Supply-pressure effect of an unbalanced hydrogen regulator

PROBLEM

A hydrogen cylinder feeds a process line through a model single-stage regulator with a small diaphragm. The poppet sits on the inlet side of the seat, so the cylinder pressure pushes it towards closure. A stem passes through the seat and joins the poppet to the diaphragm. The outlet gas touches the lower face of the diaphragm, and the bonnet above it is open to the atmosphere.

Data (all pressures p are gauge pressures):

• full cylinder: p_full = 150 bar
• cylinder at changeover: p_end = 10 bar
• delivery pressure set with the full cylinder: p_set = 2 bar
• atmospheric pressure: P_atm = 1.013 bar absolute
• effective seat diameter: d_s = 2.5 mm
• effective diaphragm diameter: d_d = 30 mm

Hydrogen is drawn in short pulses. After each pulse the poppet returns to the seat. Each delivery pressure below refers to the just-closed state: the poppet touches the seat with no contact force, and the flow is zero. The lift is therefore the same in every state compared. Friction, the weight of the moving parts and seat leakage are set to zero, and the effective areas are constant.

(a) Derive the change of delivery pressure per unit change of cylinder pressure, and evaluate it.
(b) Find the delivery pressure at changeover if the adjusting knob is not touched.
(c) Just before changeover, an operator turns the knob back until the regulator again closes at p_set. A full cylinder is then fitted with the knob left in that position. Find the spring force removed and the new closing pressure.
(d) Find the smallest effective diaphragm diameter that limits the rise in part (b) to 0.2 bar, with the same seat.
(e) A small hole opens in the delivery line. By what factor is the initial hydrogen leak rate at the pressure of part (b) larger than at p_set? Treat hydrogen as an ideal gas with an assumed heat-capacity ratio γ = 1.4, the same temperature in both cases and isentropic flow to the throat of the hole. The discharge coefficient is constant.

SOLUTION

(a) Force balance and sensitivity

Take the diaphragm, stem and poppet as one body, and count forces towards closure as positive. Let A_d be the effective diaphragm area, A_s the effective seat area and a the cross-section of the stem.

• Outlet gas on the diaphragm: +p_out (A_d − a)
• Outlet gas on the poppet, inside the seat circle: −p_out (A_s − a)
• Inlet gas on the poppet: +p_in A_s
• Closing spring: +F_c
• Adjusting spring: −F_r

Atmospheric pressure adds the same amount to every absolute pressure and cancels from the sum, so gauge pressures suffice. The stem area a cancels as well. With the net opening spring force F = F_r − F_c, equilibrium requires

p_out (A_d − A_s) + p_in A_s = F.   (1)

At fixed lift and fixed knob position, both springs keep their lengths, so F is constant. Differentiating equation (1) gives

(A_d − A_s) dp_out + A_s dp_in = 0,

and therefore

dp_out/dp_in = −S, with S = A_s/(A_d − A_s).   (2)

Since A_d > A_s, the sign is negative: the delivery pressure rises as the cylinder empties.

The areas follow from A = πd²/4:

A_s = π(2.5 mm)²/4 = 4.91 mm²
A_d = π(30 mm)²/4 = 707 mm²
A_d − A_s = 702 mm²

Hence S = 0.00699. Each bar lost from the cylinder raises the delivery pressure by 6.99 mbar.

(b) Delivery pressure at changeover

S does not depend on pressure, so equation (2) holds for finite changes too:

Δp_out = S (p_full − p_end)
= 0.00699 × (150 bar − 10 bar)
= 0.979 bar

p_out = 2 bar + 0.979 bar = 2.98 bar

The forces confirm this result. With 1 bar·mm² = 0.1 N, the two terms on the left of equation (1) are:

Full cylinder: 140.4 N + 73.63 N = 214.0 N
At changeover: 209.1 N + 4.909 N = 214.0 N

The inlet gas has lost closing force, and the outlet gas supplies the difference through a higher pressure on the diaphragm.

(c) Resetting the knob before a cylinder change

Write equation (1) at p_out = p_set, once for the full cylinder and once for the nearly empty one. Subtracting gives the spring force that the operator removes:

ΔF = A_s (p_full − p_end)
= 4.91 mm² × 140 bar
= 68.7 N

The full cylinder now raises p_in by p_full − p_end at the new, constant spring force. By equation (2), the closing pressure falls by the amount found in part (b):

p_out = 2 bar − 0.979 bar = 1.02 bar

A line still holding 2 bar keeps the valve shut until consumption has lowered the line pressure to 1.02 bar. To close at p_set with the new cylinder, the regulator needs the removed 68.7 N of spring force back.

Part (c), the knob reset followed by the cylinder change, is illustrated by plotting the closing pressure against the cylinder pressure for both knob positions, with d_s = 2.5 mm and d_d = 30 mm held fixed. Turning the knob back at p_end moves the regulator from the upper line down to p_set on the lower one. Fitting the full cylinder then takes it along the lower line to 1.02 bar.

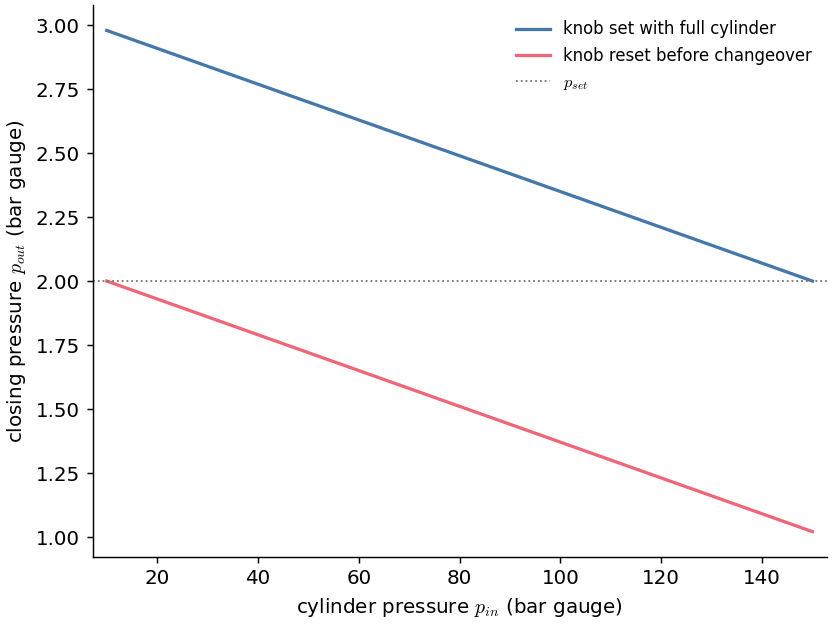

(d) Diaphragm size for a limited rise

Let δ = 0.2 bar be the permitted rise. The requirement is

A_s (p_full − p_end)/(A_d − A_s) ≤ δ.

Solving for the diaphragm area gives

A_d ≥ A_s [1 + (p_full − p_end)/δ].

Areas scale as diameters squared, so

d_d ≥ d_s √[1 + (p_full − p_end)/δ]
= 2.5 mm × √[1 + (140 bar)/(0.2 bar)]
= 66.2 mm

The smallest effective diameter is 66.2 mm, compared with 30 mm for the regulator supplied.

(e) Effect on a leak

Let P = p_out + P_atm be the absolute line pressure. The flow through the hole is choked if

P_atm/P ≤ [2/(γ + 1)]^(γ/(γ − 1)) = 0.528.

At p_set the ratio P_atm/P is 0.336, and at the pressure of part (b) it is 0.254. Both flows are choked.

In choked flow the throat speed equals the local speed of sound. For line temperature T, molar mass M and gas constant R, the isentropic relations give

throat density: ρ_t = (PM/RT) [2/(γ + 1)]^(1/(γ − 1))
throat speed: u_t = √[2γRT/((γ + 1)M)]

The mass flow is ṁ = C A_h ρ_t u_t, with discharge coefficient C and hole area A_h. Of the factors in this product, P alone differs between the two cases. Therefore

ṁ_end/ṁ_set = (p_out + P_atm)/(p_set + P_atm)
= (2.98 bar + 1.013 bar)/(2 bar + 1.013 bar)
= 1.32

The initial leak rate is larger by 32.5 %. If the leaked hydrogen mixes fully with a steady air stream, its mole fraction is n_H/(n_H + n_air), where n_H and n_air are the molar flows. Keeping this fraction unchanged requires the air flow to grow by the same factor, 1.32.

RESULTS

(a) dp_out/dp_in = −A_s/(A_d − A_s) = −0.00699
(b) Delivery pressure at changeover: 2.98 bar gauge
(c) Spring force removed: 68.7 N; closing pressure with the new cylinder: 1.02 bar gauge
(d) Smallest effective diaphragm diameter: 66.2 mm
(e) Leak-rate factor: 1.32